# Ga–As melt: what a drifting temperature does to the gallium activity

The gallium activity in a Ga–As melt follows from arsenic pressures alone if all readings share one temperature. I want to see where that condition acts, and what replaces it when each composition is read at its own temperature.

## Conventions and premises

I write $x=x_{\rm Ga}$ and $y=x_{\rm As}=1-x$. Activity coefficients refer to the pure liquids at the temperature of the melt, so $\gamma_{\rm Ga}\to1$ as $y\to0$ at every temperature. The function to be integrated is

$$h=\frac{\ln\gamma_{\rm As}}{(1-y)^2}=\frac{\ln\gamma_{\rm As}}{x^2}.$$

My premises are these:

- The melt is a single liquid phase, and $h$ stays bounded over the range used.
- The chemical potentials of the liquids do not depend on pressure.
- The gas is ideal, its arsenic is As₂ and As₄, and gallium does not evaporate.

At one temperature the result is

$$\ln\gamma_{\rm Ga}=-xy\,h+\int_x^1 h\,dx'=-xy\,h+\int_0^y h(u)\,du. \tag{1}$$

The direct Gibbs–Duhem integral carries the weight $y/x$, which grows without bound as $x\to0$. In (1) that weight is gone.

## From total pressure to $h$

Equilibrium between melt and gas requires $\mu_{\rm As}=\tfrac12\mu_{\rm As_2}=\tfrac14\mu_{\rm As_4}$. Let $p_2^\circ(T)$ and $p_4^\circ(T)$ be the partial pressures over pure liquid arsenic. With $a=y\gamma_{\rm As}$ and $P$ the total arsenic pressure,

$$p_2=p_2^\circ a^2,\qquad p_4=p_4^\circ a^4,\qquad P=p_4^\circ a^4+p_2^\circ a^2 .$$

This is a quadratic in $a^2$, and its positive root is

$$a^2=\frac{2P}{p_2^\circ+\sqrt{(p_2^\circ)^2+4p_4^\circ P}}. \tag{2}$$

I evaluate $p_2^\circ$ and $p_4^\circ$ at the temperature of each reading. Then $\gamma_{\rm As}=a/y$ and $h$ are correct for that reading, whether or not the next one is taken at the same temperature. What remains to be checked is the step from $h$ to gallium.

## Where constant temperature enters

Take the molar excess Gibbs energy in the form

$$g=\frac{G^E}{RT}=x\ln\gamma_{\rm Ga}+y\ln\gamma_{\rm As}.$$

Its total differential, with $dx=-dy$, is

$$dg=(\ln\gamma_{\rm As}-\ln\gamma_{\rm Ga})\,dy+x\,d\ln\gamma_{\rm Ga}+y\,d\ln\gamma_{\rm As}.$$

Treated as a function of $y$ and $T$, $g$ also satisfies

$$dg=(\ln\gamma_{\rm As}-\ln\gamma_{\rm Ga})\,dy-\frac{H^E}{RT^2}\,dT ,$$

where the last term is the Gibbs–Helmholtz relation and $H^E$ is the molar excess enthalpy. Subtracting gives

$$x\,d\ln\gamma_{\rm Ga}+y\,d\ln\gamma_{\rm As}=-\frac{H^E}{RT^2}\,dT. \tag{3}$$

Setting the right side to zero is the isothermal assumption.

The rest of the derivation is algebra that doesn't ask about temperature. From $\ln\gamma_{\rm As}=x^2h$,

$$\frac yx\,d\ln\gamma_{\rm As}=xy\,dh-2y\,h\,dy .$$

Since $d(xy)=(1-2y)\,dy$, I can write $xy\,dh=d(xyh)-(1-2y)h\,dy$, and therefore

$$\frac yx\,d\ln\gamma_{\rm As}=d(xyh)-h\,dy .$$

This holds along any smooth path $T(y)$. Once the gas data have been reduced with (2), the assumption therefore enters (1) through the right side of (3).

## The correction

I divide (3) by $x$ and integrate from pure gallium. There $\ln\gamma_{\rm Ga}=0$ whatever the starting temperature, and $xyh=0$ because $h$ is bounded. The result is

$$\ln\gamma_{\rm Ga}\big(y,T(y)\big)=-xy\,h+\int_0^y h\,du+C(y), \tag{4}$$

$$C(y)=-\int_0^y\frac{H^E(u,T(u))}{(1-u)\,R\,T(u)^2}\,\frac{dT}{du}\,du. \tag{5}$$

Here $h$ is the function measured along the path. The left side belongs to the temperature of the last reading, $T(y)$.

For a linear drift $T=T_0+sy$ and a smooth $H^E$, the first correction in $s$ is

$$C_1(y)=-\frac{s}{RT_0^2}\int_0^y\frac{H^E(u,T_0)}{1-u}\,du. \tag{6}$$

The sign can be read off (5). If $H^E>0$ over the range and the temperature rises with arsenic content, $C$ is negative, and formula (1) gives too large a gallium activity.

## A model melt

To get a size I need an excess enthalpy. I use a model Ga–As melt with

$$G^E=xy\,(W_H-TW_S),\qquad H^E=xy\,W_H ,$$

with assumed constants $W_H=$ 20 kJ/mol and $W_S=$ 35 J/(mol K). Then

$$\ln\gamma_{\rm As}=x^2\omega,\qquad \ln\gamma_{\rm Ga}=y^2\omega,\qquad \omega(T)=\frac{W_H}{RT}-\frac{W_S}{R},$$

and $h=\omega(T(y))$ along the path.

The temperature programme is also assumed: $T_0=$ 1300 K and $s=$ 500 K, with $T=T_0+sy$. At $y=$ 0.5 the melt is at 1550 K.

For the gas I assume, at $T_0$, $p_4^\circ=$ 8000 kPa and $p_2^\circ=$ 300 kPa. Both follow

$$p_i^\circ(T)=p_i^\circ(T_0)\exp\!\left[-\frac{L_i}{R}\left(\frac1T-\frac1{T_0}\right)\right]$$

with assumed constant vaporisation enthalpies $L_4=$ 50 kJ per mole of As₄ and $L_2=$ 140 kJ per mole of As₂. All sizes below are those of this model.

With $H^E=xyW_H$ the factor $1-u$ in (5) cancels, and

$$C=-\frac{W_Hs}{R}\int_0^y\frac{u\,du}{(T_0+su)^2}
=\frac{W_H}{R}\left[\frac{y}{T_0+sy}-\frac1s\ln\!\left(1+\frac{sy}{T_0}\right)\right]. \tag{7}$$

The first-order form is

$$C_1=-\frac{W_H\,s\,y^2}{2RT_0^2}. \tag{8}$$

$W_S$ has dropped out: the excess entropy shapes $h$, but it does not enter the correction.

## One reading in full

I take $y=$ 0.5. The model melt gives a total arsenic pressure of 234 kPa. At this temperature the reference pressures are $p_4^\circ=$ 1.69 × 10⁴ kPa and $p_2^\circ=$ 2420 kPa. Equation (2) returns $a=$ 0.257, hence $\gamma_{\rm As}=$ 0.515 and $h=$ −2.66.

I repeat this reduction along the path and integrate $h$. Formula (1) then gives $\ln\gamma_{\rm Ga}=$ -0.5942. The heat term (7) adds -0.0702, and the sum is -0.6644. The model's own value, $y^2\omega(T(y))$, is -0.6644, so the account closes.

The same steps at other compositions give:

| $y$ | $T$ / K | $P$ / kPa | As₂ in arsenic vapour / mol % | $\ln\gamma_{\rm Ga}$ from (1) | $C$ | $\ln\gamma_{\rm Ga}$ from (4) |
|---|---|---|---|---|---|---|
| 0.1 | 1350 | 0.0953 | 99.6 | -0.0209 | -0.0034 | -0.0243 |
| 0.2 | 1400 | 1.28 | 97.6 | -0.0868 | -0.0129 | -0.0997 |
| 0.3 | 1450 | 9.17 | 92.3 | -0.2019 | -0.0277 | -0.2296 |
| 0.4 | 1500 | 50.2 | 82.3 | -0.3700 | -0.0470 | -0.4169 |
| 0.5 | 1550 | 234 | 68.5 | -0.5942 | -0.0702 | -0.6644 |

In the last row the correction amounts to 10.6 % of the magnitude of $\ln\gamma_{\rm Ga}$. Expressed as an activity, formula (1) is too high there by 7.28 %.

The first-order form (8) gives -0.0890 at that composition, against -0.0702 from (7). It is larger in magnitude because it keeps $T_0$ in the denominator while the melt gets hotter. For this drift I therefore use (7).

## Can I assign the uncorrected value to another temperature?

I was tempted to keep the number from (1) and call it the value at some mean temperature of the run. The model lets me test that. Let $T^*$ be the temperature at which the uncorrected number would be right, so that $y^2\omega(T^*)=y^2\omega(T(y))-C$. For $W_H\ne0$ and $y>0$,

$$\frac1{T^*}=\frac1{T(y)}-\frac{R\,C}{W_H\,y^2}.$$

Inserting (8) and keeping first order in $s$,

$$T(y)-T^*=\frac s2 .$$

To this order the offset is half the drift parameter, whatever the composition. For $y<\tfrac12$ and $s>0$, this first-order $T^*$ lies below $T_0$, the coldest point of the path.

The full expression at $y=$ 0.3 gives $T^*=$ 1223 K, which is indeed below $T_0$. The uncorrected value there belongs to no temperature of the run, so averaging the temperature readings cannot repair it.

The curve of $T^*$ stays below $T_0$ until $y=$ 0.47, and beyond that it is still far below the temperature of the melt, $T(y)$. Both temperatures are plotted against composition for the model melt, with $T_0=$ 1300 K, $s=$ 500 K and $W_H=$ 20 kJ/mol held fixed, and $T^*$ is taken from the full expression.

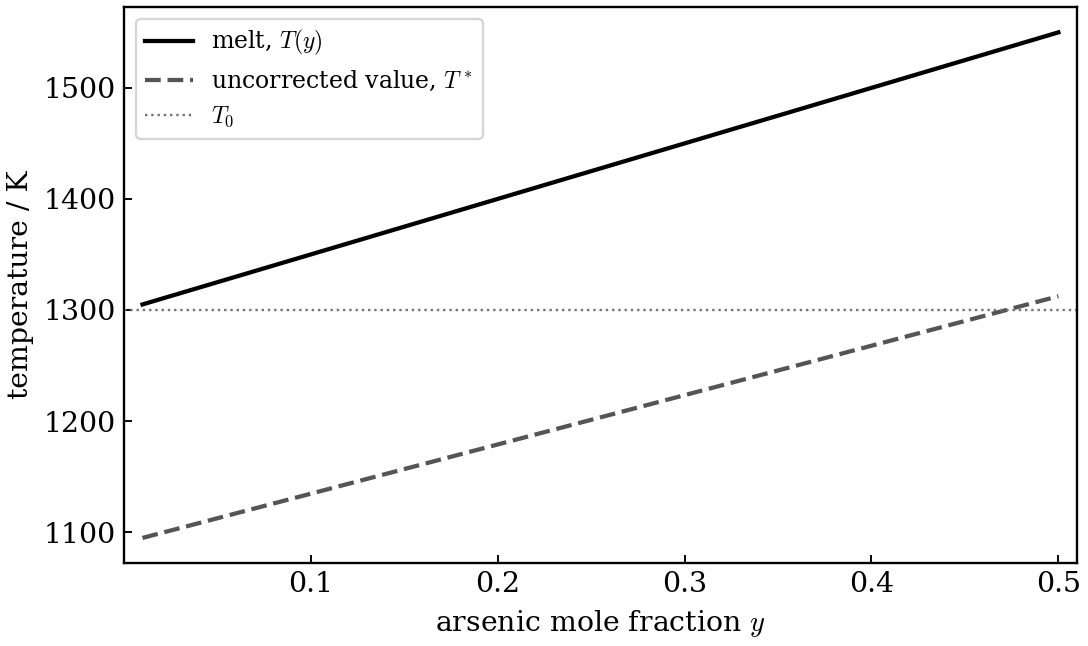

## What I need from the experiment

For $W_H>0$ and $s>0$, the integrand in (7) is smaller in magnitude than its first-order form, so $|C|<|C_1|$. To keep $|C|$ below a tolerance $\delta$ it is then sufficient that

$$s\le\frac{2RT_0^2\,\delta}{W_H\,y^2}.$$

With $\delta=$ 0.01 and $y=$ 0.5, this bound is $s=$ 56.2 K in the model. The corresponding temperature change between pure gallium and that composition is $sy$, or 28.1 K.

If the drift has to be larger, I need $H^E$. In the model, $h$ at fixed composition is linear in $1/T$, so reading one composition at two temperatures $T_a$ and $T_b$ supplies the missing constant:

$$W_H=R\,\frac{h(T_a)-h(T_b)}{1/T_a-1/T_b}.$$

Each of the two pressures goes through (2) with its own $p_2^\circ$ and $p_4^\circ$. The resulting $W_H$ goes into (7), and (4) then gives the gallium activity coefficient at the temperature of each reading.